# Houston states and Bloch oscillations

## Premises and conventions

I consider one electron of charge $-e$, with $e>0$, in a potential of period $d$ and a spatially uniform electric field $F(t)$ along $x$:

$$H(t)=H_0+eF(t)\,x,\qquad H_0=\frac{p^2}{2m}+V(x),\qquad V(x+d)=V(x). \tag{1}$$

The Brillouin zone has length $G=2\pi/d$. By Bloch's theorem the eigenstates of $H_0$ are $\psi_{nk}=G^{-1/2}e^{ikx}u_{nk}(x)$, where $u_{nk}$ has period $d$ and obeys

$$h(k)\,u_{nk}=E_n(k)\,u_{nk},\qquad h(k)=\frac{(p+\hbar k)^2}{2m}+V(x). \tag{2}$$

Brackets between periodic functions denote integrals over one cell, with $\langle u_{nk}|u_{n'k}\rangle=\delta_{nn'}$. The Bloch states are then normalised to $\delta_{nn'}\delta(k-k')$ within one zone.

My results rest on three premises.

1. The electron evolves under (1) alone, without scattering, and $F$ is the field inside the crystal.
2. The band of interest is separated from the other bands at every $k$. I choose its phases so that $\psi_k$ is smooth in $k$ and $\psi_{k+G}=\psi_k$.
3. The electron starts in this band, and the matrix elements of $eFx$ between this band and the others are set to zero. This is the single-band premise.

I omit the band index for the chosen band and write $W=E_{\max}-E_{\min}$ for its width.

## The motion of the wave number

The term $eFx$ is not periodic, so I absorb it in a moving wave number. I try

$$\psi(x,t)=G^{-1/2}e^{ik(t)x}\,w(x,t),$$

with $w$ periodic in $x$. Since $p\,e^{ikx}=e^{ikx}(p+\hbar k)$, the Schrödinger equation becomes

$$-\hbar\dot k\,x\,w+i\hbar\,\partial_t w=h(k)\,w+eF\,x\,w .$$

The two terms proportional to $x$ cancel if $\hbar\dot k=-eF$, that is, if

$$k(t)=k_0+q(t),\qquad q(t)=-\frac{e}{\hbar}\int_0^tF(t')\,dt'. \tag{3}$$

What remains is

$$i\hbar\,\partial_t w=h\big(k(t)\big)\,w. \tag{4}$$

The operator $h$ is periodic in $x$, so a periodic $w$ stays periodic and the trial form is consistent. I have not used premise 3 yet: the shift (3) is the same for all bands and all starting points $k_0$. Equation (4) describes a system whose Hamiltonian depends on time through the single parameter $k$.

## The Houston state

I expand $w$ in the instantaneous eigenfunctions, $w=\sum_n b_n(t)\,u_{n,k(t)}$. The time derivative acts on the coefficients and, through $k(t)$, on the basis. Projecting (4) on $u_{nk}$ and using $-\hbar\dot k=eF$ gives

$$i\hbar\,\dot b_n=E_n b_n+eF\sum_{n'}\mathcal A_{nn'}b_{n'},\qquad \mathcal A_{nn'}(k)=i\langle u_{nk}|\partial_ku_{n'k}\rangle, \tag{5}$$

with all band quantities taken at $k(t)$. The terms with $n'\ne n$ are the interband couplings that premise 3 removes. The diagonal element $\mathcal A(k)=i\langle u_k|\partial_ku_k\rangle$ is the Berry connection. It is real, because differentiating $\langle u_k|u_k\rangle=1$ shows that $\langle u_k|\partial_ku_k\rangle$ is imaginary. It has period $G$, because $u_{k+G}=e^{-iGx}u_k$ and the extra factor does not depend on $k$.

One equation is left, $i\hbar\dot b=(E+eF\mathcal A)\,b$. With $b(0)=1$ its solution gives the Houston state

$$\boxed{\;\psi^{\rm H}_{k_0}(x,t)=e^{-i\theta+i\gamma}\,\psi_{k(t)}(x)\;} \tag{6}$$

with the phases

$$\theta=\frac1\hbar\int_0^tE\big(k(t')\big)\,dt',\qquad \gamma=-\frac e\hbar\int_0^tF\mathcal A\,dt'=\int_{k_0}^{k(t)}\mathcal A(k)\,dk. \tag{7}$$

The last step uses $dk=-eF\,dt'/\hbar$, with $k(t)$ followed continuously and not folded back into the zone. The dynamical phase $\theta$ depends on how fast the band is traversed. The geometric phase $\gamma$ is fixed by the end points.

Under a change of phase convention $u_k\to e^{i\chi(k)}u_k$, the connection becomes $\mathcal A-\chi'$, and $\gamma$ changes by $\chi(k_0)-\chi(k(t))$. The state (6) therefore changes by the constant factor $e^{i\chi(k_0)}$, as its initial value does. The choice $\chi'=\mathcal A$ removes $\gamma$ and leaves the Bloch state at $k(t)$ times $e^{-i\theta}$. In that gauge, however, the Bloch states obey $\psi_{k+G}=e^{i\gamma_Z}\psi_k$, where

$$\gamma_Z=\int_0^G\mathcal A(k)\,dk$$

is the Zak phase. I keep the periodic gauge of premise 2, and with it the phase $\gamma$.

## The centre of a packet

A Houston state extends over the whole crystal. To follow a position I superpose such states with a smooth amplitude $c_0(k_0)$ of period $G$, whose weight $\rho=|c_0|^2$ integrates to one over the zone:

$$\Psi=\int dk_0\,c_0(k_0)\,\psi^{\rm H}_{k_0}=\int dk\,c(k,t)\,\psi_k,\qquad c(k_0+q,t)=c_0(k_0)\,e^{-i\theta+i\gamma}. \tag{8}$$

Both phases are periodic in $k_0$, so $c$ is periodic and any interval of length $G$ serves as the zone. The distribution $|c|^2$ moves rigidly through it.

To find how $x$ acts on $c$, I write $xe^{ikx}=-i\partial_ke^{ikx}$ and integrate by parts. The boundary terms cancel because $c\,\psi_k$ is periodic, and

$$x\Psi=\int dk\,\Big[i(\partial_kc)\,\psi_k+i\,c\,G^{-1/2}e^{ikx}\,\partial_ku_k\Big].$$

The component of $i\partial_ku_k$ along $u_k$ is $\mathcal A\,u_k$. Its other components lie in other bands and are orthogonal to $\Psi$. The centre of the packet is thus

$$\bar x(t)=\int dk\;c^*\,(i\partial_k+\mathcal A)\,c. \tag{9}$$

At fixed time $\partial_k=\partial_{k_0}$, since $q$ is independent of $k_0$. From (7),

$$\partial_{k_0}\gamma=\mathcal A\big(k(t)\big)-\mathcal A(k_0),\qquad \partial_{k_0}\theta=\int_0^tv\big(k(t')\big)\,dt',\qquad v(k)=\frac1\hbar\frac{dE}{dk}.$$

Inserting (8) in (9) gives

$$\bar x(t)=\int dk_0\,\Big\{i\,c_0^*\,\partial_{k_0}c_0+\rho\,\big[\partial_{k_0}\theta-\partial_{k_0}\gamma+\mathcal A(k(t))\big]\Big\}.$$

The two terms $\mathcal A(k(t))$ cancel and leave $\mathcal A(k_0)$. Together with the first term this is (9) at $t=0$, the initial centre $x_0$. Hence

$$\bar x(t)=x_0+\int dk_0\,\rho(k_0)\int_0^tv\big(k(t')\big)\,dt'. \tag{10}$$

The Berry connection enters the initial position and drops out of the displacement along the field. Equation (10) holds for any time dependence of $F$.

## Constant field: Bloch oscillations

For a constant $F>0$, equation (3) reads $k(t)=k_0-eFt/\hbar$. Along this path $dE/dt=\hbar v\dot k=-eFv$, so the time integral in (10) can be done:

$$\bar x(t)=x_0+\int dk_0\,\rho(k_0)\,\frac{E(k_0)-E\big(k(t)\big)}{eF}. \tag{11}$$

This states that the mean band energy plus $eF\bar x$ is conserved. In the limit where $\rho$ is concentrated at one wave number $k_0$, it becomes

$$\boxed{\;\bar x(t)=x_0+\frac{E(k_0)-E\big(k(t)\big)}{eF}\;} \tag{12}$$

The wave number crosses one zone in the time $T_B=\hbar G/(eF)$, and $E$ has period $G$. The centre is therefore periodic, with

$$T_B=\frac{2\pi\hbar}{eFd},\qquad \omega_B=\frac{2\pi}{T_B}=\frac{eFd}{\hbar}. \tag{13}$$

During one period $k(t)$ visits both the minimum and the maximum of the band. The distance between the extreme positions in (12), which I call the full excursion, is

$$L=\frac{W}{eF}. \tag{14}$$

For a general weight, the average of $E$ in (11) stays between $E_{\min}$ and $E_{\max}$. The period $T_B$ is unchanged, and (14) is an upper bound on the excursion.

The wave function recurs as well. At $t=T_B$ the wave number is $k_0-G$, so $\gamma=-\gamma_Z$ and $\theta=\bar ET_B/\hbar$, where $\bar E$ is the zone average of $E$. Neither phase depends on $k_0$, so every packet obeys

$$\Psi(T_B)=e^{-i\bar ET_B/\hbar-i\gamma_Z}\,\Psi(0).$$

A stationary state of energy $\varepsilon$ acquires the factor $e^{-i\varepsilon T_B/\hbar}$ in the same time. Equating the two factors restricts its energy to the Wannier–Stark ladder

$$\varepsilon_l=\bar E+eFd\left(l+\frac{\gamma_Z}{2\pi}\right),\qquad l\in\mathbb Z, \tag{15}$$

whose spacing is $\hbar\omega_B$.

## A cosine band in constant and oscillating fields

I now specialise to

$$E(k)=\frac W2\,(1-\cos kd),\qquad v(k)=v_m\sin kd,\qquad v_m=\frac{Wd}{2\hbar}. \tag{16}$$

The packet enters (10) through one complex number, which I write as $\int\rho\,e^{ik_0d}\,dk_0=s\,e^{i\kappa}$ with $0\le s\le1$. A packet concentrated at $k_0$ has $s=1$ and $\kappa=k_0d$. Differentiating (10) gives

$$\dot{\bar x}=s\,v_m\sin\big(\kappa+q(t)\,d\big). \tag{17}$$

In a constant field $qd=-\omega_Bt$, and integration yields

$$\bar x(t)=x_0+\frac{sW}{2eF}\,\big[\cos(\kappa-\omega_Bt)-\cos\kappa\big]. \tag{18}$$

A spread in wave number thus reduces the full excursion by the factor $s$.

For a light field I take $F(t)=F_0\cos\omega t$ from $t=0$ on. The step from (10) to (11) required a constant field, so I return to (17). Equation (3) gives

$$q(t)\,d=-\beta\sin\omega t,\qquad \beta=\frac{eF_0d}{\hbar\omega}. \tag{19}$$

The parameter $\beta$ is the Bloch frequency at the peak field divided by the driving frequency. The Jacobi–Anger expansion $e^{-i\beta\sin\varphi}=\sum_nJ_n(\beta)e^{-in\varphi}$, with Bessel functions $J_n$, turns (17) into

$$\dot{\bar x}=s\,v_m\sum_{n=-\infty}^{\infty}J_n(\beta)\,\sin(\kappa-n\omega t). \tag{20}$$

The cycle average is the term $n=0$, namely $s\,v_mJ_0(\beta)\sin\kappa$. At a zero of $J_0$ the drift vanishes for every packet.

For a packet concentrated at the band minimum, $s=1$ and $\kappa=0$. The relation $J_{-n}=(-1)^nJ_n$ then cancels the even harmonics:

$$\dot{\bar x}=-v_m\sin(\beta\sin\omega t)=-2v_m\sum_{n=1,3,5,\dots}J_n(\beta)\,\sin n\omega t. \tag{21}$$

This packet reaches the zone boundary $|k|=\pi/d$ when $\beta\ge\pi$, that is, when $F_0$ is at least

$$F_\pi=\frac{\pi\hbar\omega}{ed}. \tag{22}$$

To find its excursion for $\pi<\beta<2\pi$, I write $\bar x-x_0=-(v_m/\omega)X(\omega t)$ with $X(\varphi)=\int_0^\varphi\sin(\beta\sin\varphi')\,d\varphi'$. Since $X(2\pi-\varphi)=X(\varphi)$, the second half cycle retraces the first. In the first half cycle the velocity vanishes at $\varphi=0$, $\varphi_1$, $\pi-\varphi_1$ and $\pi$, where $\varphi_1=\arcsin(\pi/\beta)$. The two inner zeros are the crossings of the zone boundary. I define

$$X_1=\int_0^{\varphi_1}\sin(\beta\sin\varphi)\,d\varphi>0,\qquad X_2=\int_{\varphi_1}^{\pi-\varphi_1}\sin(\beta\sin\varphi)\,d\varphi<0.$$

The integrand is symmetric about $\pi/2$, so $X$ takes the values $0$, $X_1$, $X_1+X_2$ and $2X_1+X_2$ at the four zeros. If $X_1+X_2<0$, the second value is the largest and the third the smallest. The full excursion is then

$$L_\omega=\frac{v_m}{\omega}\,|X_2|. \tag{23}$$

## Illustration: a model of the ZnO conduction band in a mid-infrared field

In a three-dimensional crystal I replace $e^{ikx}$ by $e^{i\mathbf k\cdot\mathbf r}$. The cancellation that led to (3) then moves $k_x$ and leaves the transverse wave vector constant. If the field points along a reciprocal-lattice vector, $G$ is the shortest such vector in that direction, and $d=2\pi/G$.

For wurtzite ZnO I use two compiled values: the lattice constant $a=3.25$ Å (room temperature, arXiv:1206.3780) and the electron mass at $\Gamma$, $m^*=0.24\,m_e$ (low temperature, Karazhanov 2005). I take the basal lattice vectors $\mathbf a_1=a(\sqrt3/2,\,1/2)$ and $\mathbf a_2=a(0,1)$. The primitive reciprocal vector $(4\pi/\sqrt3a,\,0)$ then lies along the field, which is the $\Gamma$–M direction, and

$$d=\frac{\sqrt3}{2}\,a=2.81\ \text{Å}.$$

As a model I assume one band obeying premises 1 to 3, with nearest-neighbour hopping energy $-\Delta$ on this triangular lattice. Measured from its minimum, the band is $2\Delta\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta)$, where $\boldsymbol\delta$ runs over $\mathbf a_1$, $\mathbf a_2$ and $\mathbf a_1-\mathbf a_2$. Their projections on $x$ are $d$, $0$ and $d$. At zero transverse wave vector the band is therefore (16) with $W=8\Delta$.

I fix $W$ by matching the curvature at $\Gamma$, $Wd^2/2=\hbar^2/m^*$:

$$W=\frac{2\hbar^2}{m^*d^2}=8.02\ \text{eV},\qquad v_m=\frac{\hbar}{m^*d}.$$

The maximum velocity is 1.71 × 10⁶ m/s. This width follows from the assumed band shape, so it and the results below belong to the model.

I choose a vacuum wavelength of 3500 nm and a peak internal field $F_0=5$ V/nm, and start a packet concentrated at $\Gamma$. The photon energy is 0.354 eV and the optical period is 11.7 fs.

For a constant field equal to $F_0$, equations (13) and (14) give $\hbar\omega_B=1.41$ eV and $T_B=2.94$ fs. The full excursion is $L=1.60$ nm, or 5.70 lattice periods $d$.

In the oscillating field $\beta=3.97$, which lies between $\pi$ and $2\pi$. The peak field exceeds the threshold $F_\pi=3.95$ V/nm of (22). The packet first reaches the zone boundary at $t=\varphi_1/\omega=1.69$ fs and reverses there, before the field changes sign at 2.92 fs. The first four velocity harmonics in (21) are:

| Order $n$ | $n\hbar\omega$ (eV) | Amplitude $2\lvert J_n(\beta)\rvert$ in units of $v_m$ |
|---|---|---|
| 1 | 0.354 | 0.111 |
| 3 | 1.06 | 0.858 |
| 5 | 1.77 | 0.258 |
| 7 | 2.48 | 0.0291 |

The third harmonic is the largest of the four. The two integrals are $X_1=0.565$ and $X_2=-0.669$. Their sum is negative, so (23) applies: in the mid-infrared field the centre of the model packet sweeps a distance $L_\omega=2.13$ nm, which is 1.33 times the Bloch excursion $W/(eF_0)$ in the constant field.

How does this comparison depend on the strength of the field? The plot shows the full excursion of the model packet started at $\Gamma$, from (14) for a constant field $F_0$ and from the time integral of (21) for a field of peak value $F_0$ at the fixed wavelength of 3500 nm. The first falls as $1/F_0$, whereas the second passes through a maximum below $F_\pi$, drops to a sharp minimum where $X_1+X_2=0$, and rises again as (23) takes over.

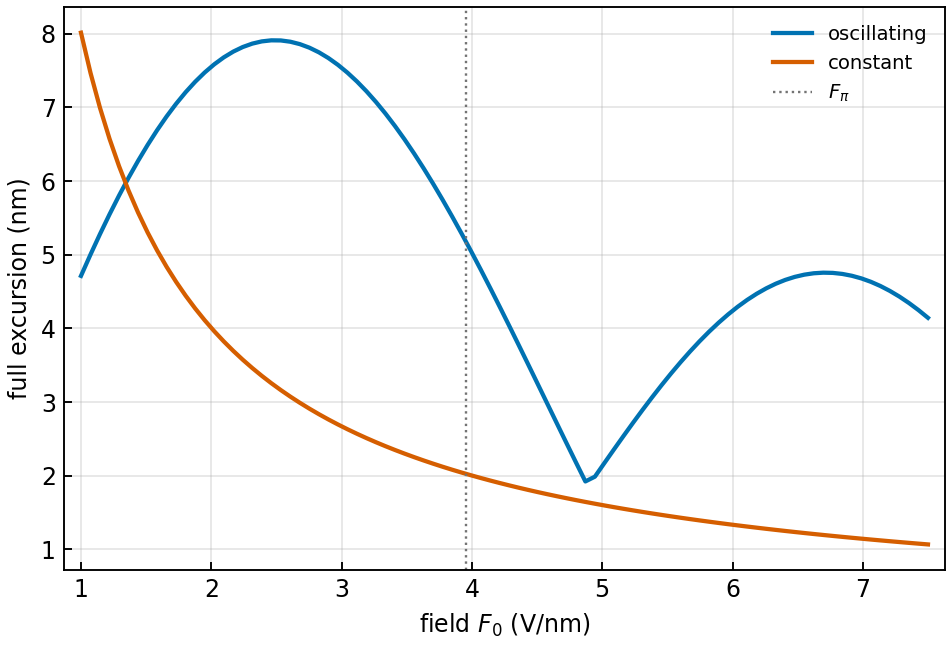

